# Discrete Hubbard–Stratonovich fields and the sign of the fermion weight

## 1. Premises and conventions

I consider two fermion species $\sigma=\uparrow,\downarrow$ on a finite lattice of $L$ sites, in the grand-canonical ensemble at $\beta=1/k_BT$. With $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$, and the chemical potential included in $H=K+V$, I take

$$K=\sum_{ij\sigma}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma},\qquad V=U\sum_i\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right),$$

$$h_{ij}=-t_{ij}+(v_i-\mu)\,\delta_{ij}.$$

The hopping matrix $t_{ij}$ is real and symmetric with $t_{ii}=0$, the site energies $v_i$ are real, and both species have the same $h$. I want to write $Z=\mathrm{Tr}\,e^{-\beta H}$ as a sum of non-negative weights, up to a controlled error.

For some steps I need a further premise.

**Premise B.** The lattice is bipartite: the sites carry signs $\eta_i=\pm1$, and $t_{ij}=0$ whenever $\eta_i=\eta_j$. In addition, $v_i=\mu$ on every site.

With $P=\mathrm{diag}(\eta_i)$, so that $P^2=1$, premise B gives

$$PhP=-h,\qquad \mathrm{tr}\,h=0. \tag{1}$$

It also implies half filling. The unitary map $c_{i\sigma}\to\eta_ic^\dagger_{i\sigma}$ leaves $K$ unchanged, by (1) and the symmetry of $h$. It reverses the sign of each $n_{i\sigma}-\tfrac12$ and so leaves $V$ unchanged too. The thermal average of $n_{i\sigma}-\tfrac12$ therefore equals its own negative, and $\langle n_{i\sigma}\rangle=\tfrac12$.

## 2. Time slicing and its error

I divide $\beta$ into $M\ge2$ steps $\Delta\tau=\beta/M$ and define

$$Z_M=\mathrm{Tr}\left(e^{-\Delta\tau K}e^{-\Delta\tau V}\right)^M. \tag{2}$$

By cyclicity of the trace, $Z_M=\mathrm{Tr}\,\mathcal T^M$ with the symmetric step

$$\mathcal T(\Delta\tau)=e^{-\Delta\tau K/2}\,e^{-\Delta\tau V}\,e^{-\Delta\tau K/2}.$$

This operator is Hermitian and positive definite, so $Z_M>0$. The Fock space is finite-dimensional, so $\ln\mathcal T$ is analytic near $\Delta\tau=0$. Since $\mathcal T(\Delta\tau)\mathcal T(-\Delta\tau)=1$, the logarithm is odd:

$$\ln\mathcal T=-\Delta\tau\left[H+\Delta\tau^2C+O(\Delta\tau^4)\right].$$

To find $C$, I compare the coefficients of $-\Delta\tau^3$ in the two forms of $\mathcal T$:

$$\frac{H^3}{6}+C=\frac{K^3+V^3}{6}+\frac{K^2V+VK^2}{8}+\frac{KVK}{4}+\frac{KV^2+V^2K}{4}.$$

Expanding $H^3=(K+V)^3$ and subtracting leaves

$$C=-\tfrac1{24}[K,[K,V]]+\tfrac1{12}[V,[V,K]].$$

Now $Z_M=\mathrm{Tr}\,e^{-\beta[H+\Delta\tau^2C+\dots]}$. The first-order variation of a trace is $\delta\,\mathrm{Tr}\,e^{A}=\mathrm{Tr}(e^A\,\delta A)$, so $\ln(Z_M/Z)=-\beta\Delta\tau^2\langle C\rangle+O(\Delta\tau^4)$, with the average taken in $e^{-\beta H}/Z$.

Any commutator with $H$ has zero thermal average. Applied to $[H,[K,V]]$, this gives $\langle[K,[K,V]]\rangle=\langle[V,[V,K]]\rangle$. Hence, at fixed $\beta$ and $L$,

$$\ln\frac{Z_M}{Z}=-\frac{\beta\,\Delta\tau^2}{24}\,\big\langle[V,[V,K]]\big\rangle+O(\Delta\tau^4). \tag{3}$$

Write $\bar\sigma$ for the species opposite to $\sigma$. Then

$$[V,c^\dagger_{i\sigma}c_{j\sigma}]=U\,(n_{i\bar\sigma}-n_{j\bar\sigma})\,c^\dagger_{i\sigma}c_{j\sigma}.$$

The occupation numbers commute with $V$, so a second application gives

$$[V,[V,K]]=-U^2\sum_{ij\sigma}t_{ij}\,(n_{i\bar\sigma}-n_{j\bar\sigma})^2\,c^\dagger_{i\sigma}c_{j\sigma}. \tag{4}$$

The Trotter error of $Z_M$ is thus of order $\Delta\tau^2$, although the product in (2) is not symmetric.

## 3. The discrete identity

The site terms of $V$ commute, so I can treat one site at a time. I introduce its spin and charge variables,

$$m=n_\uparrow-n_\downarrow,\qquad q=n_\uparrow+n_\downarrow-1.$$

Using $n_\sigma^2=n_\sigma$, I find

$$\left(n_\uparrow-\tfrac12\right)\left(n_\downarrow-\tfrac12\right)=\tfrac14-\tfrac12m^2=\tfrac12q^2-\tfrac14.$$

I choose $X=m$ for $U>0$ and $X=q$ for $U<0$. In both cases the exponent becomes

$$-\Delta\tau\,U\left(n_\uparrow-\tfrac12\right)\left(n_\downarrow-\tfrac12\right)=\Delta\tau|U|\left(\tfrac12X^2-\tfrac14\right).$$

The operator $X$ has the eigenvalues $0$ and $\pm1$. On the eigenvalue $0$, both $e^{\Delta\tau|U|X^2/2}$ and $\cosh\lambda X$ equal one. On $\pm1$ they equal $e^{\Delta\tau|U|/2}$ and $\cosh\lambda$. The two operators therefore coincide if

$$\cosh\lambda=e^{\Delta\tau|U|/2}. \tag{5}$$

The right side exceeds one, so $\lambda$ is real; I take it positive. Writing the hyperbolic cosine as a sum over $s=\pm1$, I obtain the **spin channel** for $U>0$,

$$e^{-\Delta\tau U(n_\uparrow-\frac12)(n_\downarrow-\frac12)}=\tfrac12e^{-\Delta\tau U/4}\sum_{s=\pm1}e^{\lambda s(n_\uparrow-n_\downarrow)}, \tag{6}$$

and the **charge channel** for $U<0$,

$$e^{-\Delta\tau U(n_\uparrow-\frac12)(n_\downarrow-\frac12)}=\tfrac12e^{-\Delta\tau|U|/4}\sum_{s=\pm1}e^{\lambda s(n_\uparrow+n_\downarrow-1)}. \tag{7}$$

Both hold on all four states of the site for any $\Delta\tau>0$, so they add nothing to the error (3).

## 4. Integrating out the fermions

I insert (6) or (7) at every site $i$ and slice $l$, which introduces $LM$ variables $s_{il}$. For a fixed configuration $s$, every exponent is bilinear in the fermions and does not mix the species. Bilinears of different species commute, so the trace factorises into one trace per species.

For a species that couples to $+\lambda s$, slice $l$ is the operator

$$\hat b_l=e^{-\Delta\tau\,c^\dagger hc}\,e^{\lambda\,c^\dagger S_lc},\qquad S_l=\mathrm{diag}(s_{1l},\dots,s_{Ll}).$$

I use Grassmann coherent states $|\xi\rangle=\exp(-\sum_i\xi_ic_i^\dagger)|0\rangle$, with overlap $\langle\xi|\xi'\rangle=e^{\bar\xi\xi'}$. With the measure $d\bar\xi\,d\xi=\prod_id\bar\xi_i\,d\xi_i$, the completeness relation and the trace of an even operator are

$$1=\int d\bar\xi\,d\xi\;e^{-\bar\xi\xi}\,|\xi\rangle\langle\xi|,\qquad \mathrm{Tr}\,\hat O=\int d\bar\xi\,d\xi\;e^{-\bar\xi\xi}\,\langle\xi|\hat O|{-\xi}\rangle.$$

For any $L\times L$ matrix $A$, the commutator $[c^\dagger Ac,c_j^\dagger]=\sum_ic_i^\dagger A_{ij}$ exponentiates to

$$e^{c^\dagger Ac}\,c_j^\dagger\,e^{-c^\dagger Ac}=\sum_ic_i^\dagger\,(e^A)_{ij}.$$

The vacuum is left unchanged, so $e^{c^\dagger Ac}|\xi\rangle=|e^A\xi\rangle$. Applying this twice gives

$$\langle\xi_l|\hat b_l|\xi_{l-1}\rangle=e^{\bar\xi_lB_l\xi_{l-1}},\qquad B_l(s)=e^{-\Delta\tau h}\,e^{\lambda S_l}.$$

With a completeness relation between successive slices, the trace becomes a path integral:

$$\mathrm{Tr}\,(\hat b_M\cdots\hat b_1)=\int\prod_{l=1}^Md\bar\xi_l\,d\xi_l\;\exp\Big[-\sum_{l=1}^M\bar\xi_l\,(\xi_l-B_l\xi_{l-1})\Big],\qquad \xi_0=-\xi_M.$$

A Gaussian Grassmann integral equals the determinant of its kernel. This kernel has unit blocks on the diagonal, $-B_l$ in position $(l,l-1)$ for $l\ge2$, and $+B_1$ in the corner $(1,M)$, the last sign coming from the antiperiodic boundary condition.

For $l=2,\dots,M$ in turn, I add $B_l$ times block row $l-1$ to block row $l$. This preserves the determinant and removes the subdiagonal. The resulting block-triangular matrix has unit diagonal blocks except for the last, which is $1+B_M\cdots B_1$. The trace is therefore

$$D(s)=\det\left[1+\mathcal B(s)\right],\qquad \mathcal B(s)=B_M(s)\cdots B_1(s).$$

In the spin channel the two species couple to opposite fields, so $\det_\uparrow=D(s)$ and $\det_\downarrow=D(-s)$. In the charge channel both give $D(s)$, and the $-1$ in (7) supplies a factor $e^{-\lambda\Sigma}$, where $\Sigma=\sum_{il}s_{il}$. Collecting the $LM$ prefactors, I arrive at

$$Z_M=\frac{e^{-\beta|U|L/4}}{2^{LM}}\sum_sw(s),\qquad w(s)=\begin{cases}D(s)\,D(-s),&U>0,\\ e^{-\lambda\Sigma}\,D(s)^2,&U<0.\end{cases} \tag{8}$$

## 5. The sign of the weights

**Attraction.** Because $h$ and $\lambda$ are real, $D(s)$ is real, and $w(s)=e^{-\lambda\Sigma}D(s)^2\ge0$. I have not used premise B here. The result holds for any lattice, site energies and chemical potential, provided $h$ is real and the same for both species.

**Repulsion.** Here I assume premise B. From (1), $Pe^{\Delta\tau h}P=e^{-\Delta\tau h}$, and $P$ commutes with the diagonal matrix $S_l$. Since $h$ is symmetric,

$$B_l(-s)=P\,e^{\Delta\tau h}e^{-\lambda S_l}\,P=P\left[B_l(s)^{-1}\right]^{\mathsf T}P.$$

Inversion and transposition each reverse the order of a product, so together they preserve it. Thus $\mathcal B(-s)=P[\mathcal B(s)^{-1}]^{\mathsf T}P$, and

$$D(-s)=\det\left[1+\mathcal B(s)^{-1}\right]=\frac{D(s)}{\det\mathcal B(s)}.$$

The denominator is $\exp(-\beta\,\mathrm{tr}\,h+\lambda\Sigma)=e^{\lambda\Sigma}$, again by (1). Therefore

$$\det\nolimits_\uparrow\det\nolimits_\downarrow=D(s)\,D(-s)=e^{-\lambda\Sigma}\,D(s)^2\ge0. \tag{9}$$

This is the positivity statement for the half-filled bipartite lattice. Comparing (9) with (8), I see that under premise B the repulsive spin-channel weight equals the attractive charge-channel weight at the same $|U|$, configuration by configuration. In both cases $Z_M>0$ ensures that $w(s)/\sum_{s'}w(s')$ is a probability distribution.

## 6. Illustration: attractive ⁶Li atoms in a double well

I model ⁶Li atoms in two internal states, held in an optical lattice of isolated double wells, by the Hamiltonian above with $L=2$, $t_{12}=t$ and $v_i=\mu$. Premise B holds, so each double well contains two atoms on average.

The assumed model parameters are a tunnelling frequency $t/(2\pi\hbar)$ = 500 Hz, an interaction $U/t$ = −4 and an inverse temperature $\beta t$ = 1. They correspond to $U/(2\pi\hbar)$ = −2000 Hz and $T$ = 24.0 nK. The numbers below belong to this model.

To have something to compare (8) with, I evaluate $Z$ and $Z_M$ directly in the sectors $(N_\uparrow,N_\downarrow)$ of fixed atom numbers.

- If each species has zero or two atoms, hopping is blocked. These four states have $V=U/2$ twice and $V=-U/2$ twice.
- If one species has one atom and the other has zero or two, then $V=0$ and $K=\pm t$. These eight states contribute $8\cosh\beta t$.
- In the sector $(1,1)$, the two states that are odd under exchange of the wells have $K=0$ and $V=\pm U/2$. On the two even states, $K=-2t\sigma^x$ and $V=(U/2)\sigma^z$ in terms of Pauli matrices.

The last block is the one in which $K$ and $V$ fail to commute. Its energies are $\pm E$, with $E=\sqrt{4t^2+U^2/4}$. Its step matrix $e^{2\Delta\tau t\sigma^x}e^{-\Delta\tau U\sigma^z/2}$ has unit determinant, hence eigenvalues $e^{\pm\theta}$, and its trace fixes

$$\cosh\theta=\cosh(2\Delta\tau\,t)\,\cosh(\Delta\tau\,U/2).$$

Adding the sectors gives

$$Z=6\cosh\frac{\beta U}{2}+8\cosh\beta t+2\cosh\beta E,$$

$$Z_M=6\cosh\frac{\beta U}{2}+8\cosh\beta t+2\cosh M\theta. \tag{10}$$

In the even block, $[V,[V,K]]=U^2K$ and $\mathrm{Tr}(Ke^{-\beta H})=-(8t^2/E)\sinh\beta E$. On the other states the double commutator vanishes. Equation (3) then reads

$$\ln\frac{Z_M}{Z}=\frac{\beta\,t^2U^2\sinh\beta E}{3EZ}\,\Delta\tau^2+O(\Delta\tau^4). \tag{11}$$

Expanding $\theta=\Delta\tau E+\Delta\tau^3t^2U^2/(6E)+O(\Delta\tau^5)$ in (10) gives the same coefficient.

With the assumed parameters, $Z$ = 51.8958, and the leading term of (11) is 0.306 times $(t\,\Delta\tau)^2$.

For $M=2$ the charge-channel sum (8) has 16 configurations. Every entry of each $B_l$ is positive, as is its determinant, so $D=1+\mathrm{tr}\,\mathcal B+\det\mathcal B$ and all 16 weights are strictly positive. Summing them gives $Z_2$ = 55.5963, and the closed form (10) gives 55.5963.

For finer slicing I use (5), (10) and (11):

| $M$ | $\lambda$ | $\ln(Z_M/Z)$ from (10) | Leading term of (11) |
|---|---|---|---|
| 2 | 1.66 | 0.06888 | 0.07657 |
| 4 | 1.09 | 0.01868 | 0.01914 |
| 8 | 0.737 | 0.004757 | 0.004786 |
| 16 | 0.510 | 0.001195 | 0.001196 |
| 32 | 0.357 | 2.990 × 10⁻⁴ | 2.991 × 10⁻⁴ |

Going from $M=16$ to $M=32$ divides the error by 3.996, against the limiting factor 4 of the $\Delta\tau^2$ law. At $M=32$ the leading term reproduces the error to better than one part in a thousand.

The scaled error $\ln(Z_M/Z)/(t\,\Delta\tau)^2$ from (10) is plotted against $U/t$ at fixed $\beta t$ = 1 for $M=2$, 4 and 8, together with the coefficient of the leading term of (11). The error vanishes at $U=0$ and grows with the attraction, and the curves approach the leading term from below as $M$ increases. A stronger attraction than the tabulated $U/t$ = −4 needs finer slices before the $\Delta\tau^2$ law becomes equally accurate.

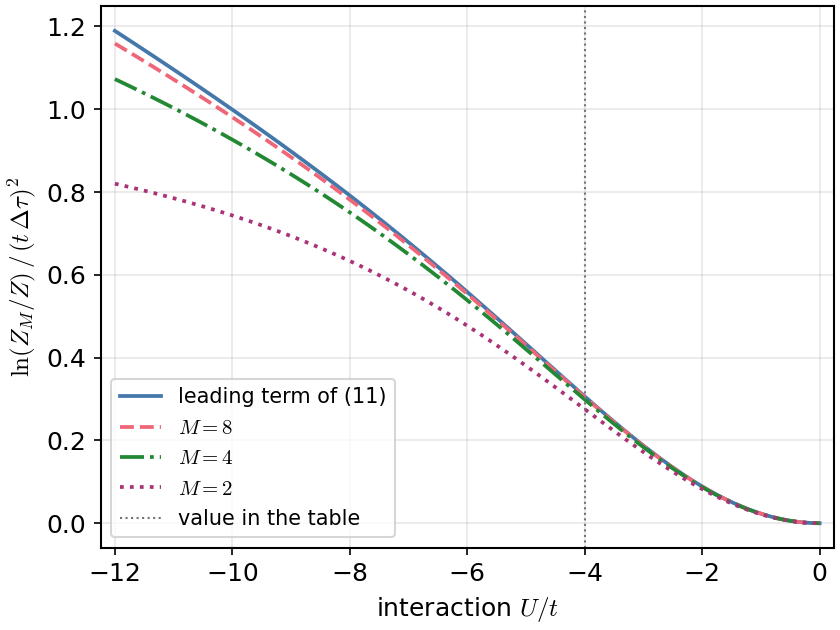

